# Moving or adding a band: where does the neutrality level of a ZnO model go?

**Question.** I describe ZnO by three O 2p bands and one Zn 4s band per formula unit and lump each group at its mean energy. From the same starting point I make one change at a time:

- **A.** The conduction mean rises by $\delta$ while the conduction edge stays put.
- **B.** The whole conduction band, edge and mean, rises by $\delta$, so the gap opens.
- **C.** The valence mean falls by $\delta$ while the valence edge stays put.
- **D.** A second conduction band is added at the same mean energy as the first.
- **E.** A second conduction band is added with its mean at $\Delta$ above the first.
- **F.** I count states per primitive wurtzite cell, which holds two formula units.

Which way does the charge neutrality level move, by how much, and does it end up in the conduction band or in the gap?

## The starting point

I put the zero of energy at the valence edge and keep it there. $N_v$ and $N_c$ count bands per formula unit; a common spin factor would cancel below. The local Green function, summed over the orbitals of one formula unit, is the integral of the density of states $\rho(E')$ against $1/(E-E')$. Lumping $\rho$ into two delta functions at $E_v$ and $E_c$ gives

$$G(E)=\frac{N_v}{E-E_v}+\frac{N_c}{E-E_c}.$$

I define the neutrality level $E_{\rm CNL}$ as the zero of $G$ between $E_v$ and $E_c$. There is one such zero: $G$ falls from $+\infty$ just above $E_v$ to $-\infty$ just below $E_c$, and its slope

$$G'(E)=-\frac{N_v}{(E-E_v)^2}-\frac{N_c}{(E-E_c)^2}$$

is negative throughout. Setting $G=0$ gives $N_v(E-E_c)+N_c(E-E_v)=0$, hence

$$E_{\rm CNL}=\frac{N_vE_c+N_cE_v}{N_v+N_c}.$$

Each mean energy is weighted by the number of states in the *other* group. The distances from the level to $E_v$ and to $E_c$ therefore stand in the ratio $N_v:N_c$. With three bands against one, the level sits three quarters of the way up from $E_v$ to $E_c$.

To locate the level relative to the band edges I write $E_v=-w_v$ and $E_c=E_g+w_c$. The height above the conduction edge is then

$$h=E_{\rm CNL}-E_g=\frac{N_vw_c-N_c(E_g+w_v)}{N_v+N_c}.$$

The level lies closer to the mean of the group with fewer states. The level enters the band when $N_vw_c>N_c(E_g+w_v)$.

For the gap I use $E_g=$ 3.44 eV (compiled value, Miglio 2020). The offsets are assumed parameters of the model: $w_v=$ 1.5 eV and $w_c=$ 2.0 eV. They give $E_{\rm CNL}=$ 3.71 eV and $h=$ 0.265 eV, so my starting level lies inside the conduction band. This placement, and every number derived from it, belongs to the model.

## Prediction by reasoning

**A.** The level keeps its place at three quarters of the way from $E_v$ to $E_c$. If the upper end of that interval rises, the level follows with three quarters of the displacement. The edge has not moved, so the level goes deeper into the band.

**B.** The two means are the same as in A, so the level rises by the same amount from the valence edge. The conduction edge, however, rises by the full $\delta$ and gains on the level. Seen from the conduction edge, the level *sinks* by a quarter of $\delta$. The sign of the answer depends on the edge from which I measure.

**C.** Now the lower end of the interval moves down. The level follows with one quarter of the displacement, and both edges see it sink.

**D.** Doubling the conduction weight changes the ratio of distances from $3:1$ to $3:2$. The level must retreat from $E_c$, so it moves down.

**E.** At the old zero the added term $1/(E-E_c-\Delta)$ is negative, because the level lies below the new band. Since $G$ decreases with energy, its zero moves down. At each energy between $E_v$ and $E_c$ this term is weaker than the one added in D, so the drop is smaller than in D.

**F.** Both counts double and their ratio stays the same. The level does not move.

## Calculation

For A to C, I differentiate the formulas for $E_{\rm CNL}$ and $h$:

$$\frac{\partial E_{\rm CNL}}{\partial w_c}=\frac{N_v}{N_v+N_c}=\frac34,\qquad
\frac{\partial h}{\partial E_g}=\frac{\partial E_{\rm CNL}}{\partial w_v}=-\frac{N_c}{N_v+N_c}=-\frac14.$$

The formulas are linear in these energies, so the coefficients hold for finite steps too. I impose $\delta=$ 0.5 eV.

For D, with $S=E_c-E_v=$ 6.94 eV, the distance $E_c-E_{\rm CNL}$ grows from $S/4$ to $2S/5$. The shift is $-3S/20$.

For E, I assume $\Delta=$ 4.0 eV and set $x=E_c-E_{\rm CNL}$. The zero condition is

$$\frac{3}{S-x}=\frac1x+\frac1{x+\Delta}.$$

Clearing the denominators gives $5x^2+(4\Delta-2S)x-\Delta S=0$. The product of the two roots is negative, and the positive root is the one below $E_c$:

$$x=\frac{S-2\Delta+\sqrt{(S-2\Delta)^2+5\Delta S}}{5}.$$

At $\Delta=0$ this returns $2S/5$, the result of D. For the assumed $\Delta$ I get $x=$ 2.15 eV.

| Change | Shift of $E_{\rm CNL}$ from the valence edge (eV) | Final height $h$ above the conduction edge (eV) | Level lies in |
|---|---:|---:|---|
| A: conduction mean up | 0.375 | 0.640 | conduction band |
| B: whole conduction band up | 0.375 | 0.140 | conduction band |
| C: valence mean down | −0.125 | 0.140 | conduction band |
| D: second band, same mean | −1.04 | −0.776 | gap |
| E: second band, higher mean | −0.419 | −0.154 | gap |
| F: doubled cell | 0 | 0.265 | conduction band |

The signs agree with the reasoning, and the drop in E is smaller than the drop in D.

## How large a change takes the level across the edge?

In B the level is still in the band. Setting $h=0$ with the gap enlarged by $\delta^*$ gives

$$\delta^*=\frac{N_v}{N_c}w_c-w_v-E_g,$$

which is 1.06 eV here. A larger rigid rise of the conduction band leaves the level in the gap, even though the level itself has risen from the valence edge.

In E I can ask how high the second band must lie for the level to reach the conduction edge. Putting $x=w_c$ into the zero condition gives

$$\Delta^*=\left(\frac{3}{E_g+w_v}-\frac1{w_c}\right)^{-1}-w_c,$$

or 7.32 eV. Raising the second band weakens its negative term and lets the zero rise. For $\Delta<\Delta^*$ the level is therefore in the gap, and for $\Delta>\Delta^*$ it is in the conduction band.

With the second conduction band the level lies lower than without it at every $\Delta$ shown, but the difference shrinks as that band moves up. The figure plots the height $h$ against $\Delta$ for fixed $E_g=$ 3.44 eV, $w_v=$ 1.5 eV and $w_c=$ 2.0 eV. The curve starts at the result of D, crosses the conduction edge at $\Delta^*$ and then climbs slowly towards the starting height.

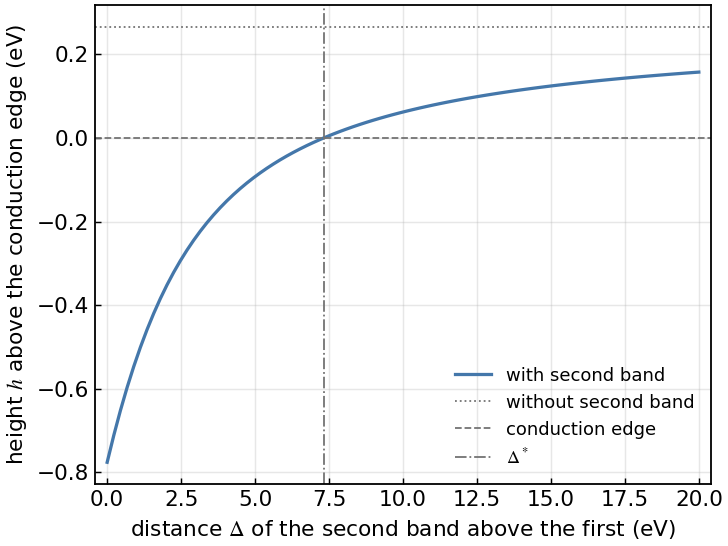

**Answer.** With three valence bands and one conduction band, the level follows the conduction mean with weight $3/4$ and the valence mean with weight $1/4$. Opening the gap rigidly raises the level from the valence edge but lowers it relative to the conduction edge. Adding empty states above the level pushes it down, and in both cases calculated here it drops from the conduction band into the gap.